## Surface rainbow of H₂ on LiF(001)

**Problem.** H₂ molecules of mass $m$ = 2.016 amu and energy $E$ = 0.5 eV strike LiF(001) at normal incidence. The rock-salt lattice constant $a$ = 4.028 Å (compiled room-temperature value, *Compression behavior of lithium fluoride*, NSF PAR) gives the period $d=a/\sqrt2$ along $x\parallel[110]$. Model the molecule as a point and the surface as a rigid wall of height

$$\zeta=h(\cos u+b\cos2u),\qquad u=Gx,\quad G=2\pi/d,$$

with assumed parameters $h$ = 0.15 Å and $b$ = 0.1. Diffraction order $n$ leaves at the angle $\theta$ from the normal, where $k\sin\theta=nG$ and $k=\sqrt{2mE}/\hbar$. Take its intensity to be $|F_n|^2$, with the single-reflection (eikonal) amplitude

$$F_n=\frac1{2\pi}\int_0^{2\pi}e^{i\phi}\,du,\qquad \phi=\frac S\hbar=-nu-\lambda(\cos u+b\cos2u),$$

where $\lambda=kh(1+\cos\theta)$. Find (a) the model's rainbow angle, (b) a uniform approximation to $F_n$ and the intensities of orders 3 to 6, and (c) the scaling of the rainbow with $\hbar$.

**Solution.** (a) The data give $G$ = 2.21 Å⁻¹ and $k$ = 22.0 Å⁻¹. Classical paths make the action $S$ stationary: $\phi'=\lambda w-n=0$, with $w(u)=\sin u+2b\sin2u$. Equivalently, $\tan(\theta/2)=hG\,w(u)$. The maximum $w_r$ = 1.07 lies at

$$\cos u_r=\frac{\sqrt{1+128b^2}-1}{16b},$$

so the rainbow angle is $\theta_r=2\arctan(hGw_r)$ = 39.0°.

(b) For $0<\theta<\theta_r$ there are two paths, $u_1<u_r<u_2$. Since $\phi'>0$ between them, $S_2>S_1$. Stationary phase assigns them the contributions $A_1e^{i(\phi_1+\pi/4)}$ and $A_2e^{i(\phi_2-\pi/4)}$, with $A_j=(2\pi|\phi_j''|)^{-1/2}$. The resulting intensity

$$I_{\rm ray}=A_1^2+A_2^2+2A_1A_2\sin(\phi_2-\phi_1)$$

diverges at $\theta_r$, where the paths merge and $\phi''=0$.

To treat both paths together, define $t(u)$ by $\phi=\bar S/\hbar+zt-t^3/3$, with $u_1\mapsto-\sqrt z$ and $u_2\mapsto+\sqrt z$. Matching the actions gives

$$\bar S=\frac{S_1+S_2}2,\qquad z=\left[\frac{3(S_2-S_1)}{4\hbar}\right]^{2/3}.$$

Differentiating twice gives $\phi_j''(du/dt)^2=-2t$ on the paths, so there $du/dt=2\sqrt\pi\,z^{1/4}A_j$. Replace $du/dt$ by the line $p+qt$ through these two values:

$$p=\sqrt\pi\,z^{1/4}(A_1+A_2),\qquad q=\sqrt\pi\,z^{-1/4}(A_2-A_1).$$

The remainder contains the factor $z-t^2=d\phi/dt$, so integration by parts makes it of higher order in $\hbar$. The end-point contributions of the periodic integrand cancel, and we extend $t$ over the real line. The Airy integral $\int e^{i(zt-t^3/3)}dt=2\pi\,\mathrm{Ai}(-z)$ and its $z$ derivative, which gives $\int t\,e^{i(zt-t^3/3)}dt=2\pi i\,\mathrm{Ai}'(-z)$, yield to leading order

$$\boxed{F_n\simeq\sqrt\pi\,e^{i\bar S/\hbar}\left[(A_1+A_2)z^{1/4}\mathrm{Ai}(-z)+i(A_2-A_1)z^{-1/4}\mathrm{Ai}'(-z)\right].}$$

Solving $\lambda w(u_j)=n$ numerically gives the uniform intensity $I_{\rm uni}$; direct quadrature of $F_n$ gives $I_{\rm quad}$.

| $n$ | $\theta$ (°) | $u_1$ (rad) | $u_2$ (rad) | $A_1$ | $A_2$ | $z$ | $I_{\rm ray}$ | $I_{\rm uni}$ | $I_{\rm quad}$ |
|---|---|---|---|---|---|---|---|---|---|
| 3 | 17.5 | 0.346 | 2.41 | 0.141 | 0.188 | 2.44 | 0.00569 | 0.00474 | 0.00480 |
| 4 | 23.7 | 0.487 | 2.18 | 0.151 | 0.188 | 1.71 | 0.0669 | 0.0701 | 0.0709 |
| 5 | 30.1 | 0.668 | 1.92 | 0.172 | 0.200 | 0.972 | 0.135 | 0.123 | 0.123 |
| 6 | 37.1 | 0.974 | 1.54 | 0.255 | 0.271 | 0.204 | 0.155 | 0.0653 | 0.0650 |

The largest deviation of $I_{\rm uni}$ from $I_{\rm quad}$ is 1.2%, whereas $I_{\rm ray}$ is too large by a factor of 2.4 in order 6. In order 3 the $\mathrm{Ai}'$ term supplies 45% of $I_{\rm uni}$.

The corrugation height $h$ is varied in the plot of the intensity of order 6, with $E$ = 0.5 eV and $b$ = 0.1 fixed, so that this order stays at $\theta$ = 37.1° while the rainbow angle moves. As $h$ falls toward 0.142 Å, where $\theta_r=\theta$, both $I_{\rm ray}$ and the classical intensity $A_1^2+A_2^2$ diverge, whereas $I_{\rm uni}$ remains finite and follows $I_{\rm quad}$. At larger $h$ the two paths separate, and $I_{\rm ray}$ also reproduces the interference oscillation about the classical curve.

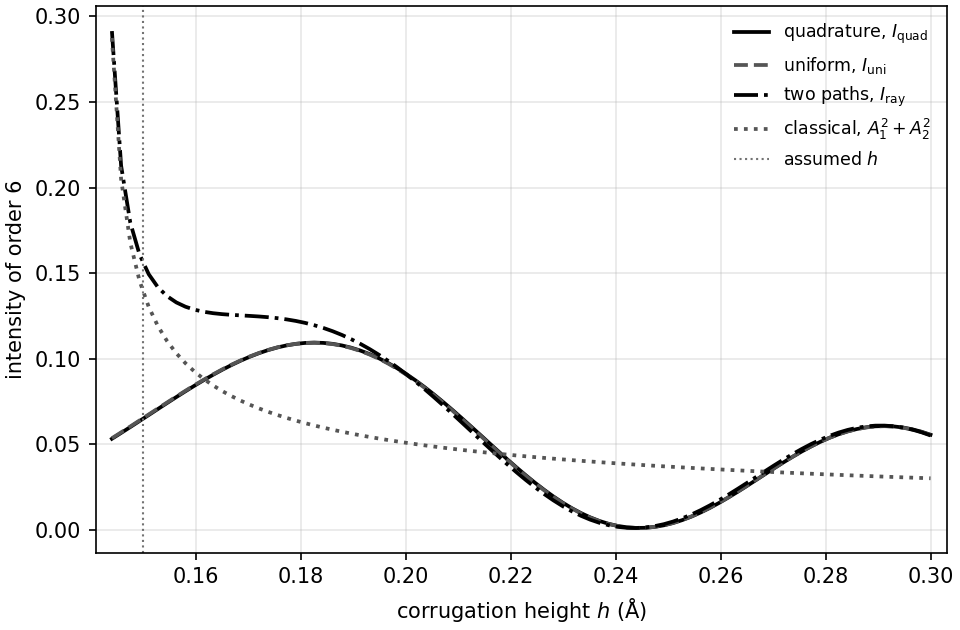

(c) Near $\theta_r$, expand in $s=u-u_r$:

$$\phi\simeq\phi(u_r)+\epsilon s-\frac{\kappa s^3}6,\qquad \epsilon=\lambda w_r-n\simeq\frac kG(\theta_r-\theta),$$

where $\kappa=\lambda|w''(u_r)|$ = 8.38 at $\theta_r$. Substituting $s=(2/\kappa)^{1/3}t$ gives the finite intensity

$$|F_n|^2\simeq\left(\frac2\kappa\right)^{2/3}\mathrm{Ai}^2\!\left(\frac{\theta-\theta_r}{\Delta\theta}\right),\qquad \Delta\theta=\frac Gk\left(\frac\kappa2\right)^{1/3},$$

with $\Delta\theta$ = 9.28° for this model. At fixed $m$, $E$ and wall shape, $k$, $\lambda$ and $\kappa$ scale as $\hbar^{-1}$. The intensity per order therefore scales as $\hbar^{2/3}$ at the rainbow, while the classical intensity $A_1^2+A_2^2$ at a fixed smaller angle scales as $\hbar$. The rainbow is enhanced as $\hbar^{-1/3}$, and the fringes sampled by the diffraction orders have the angular scale $\Delta\theta\propto\hbar^{2/3}$.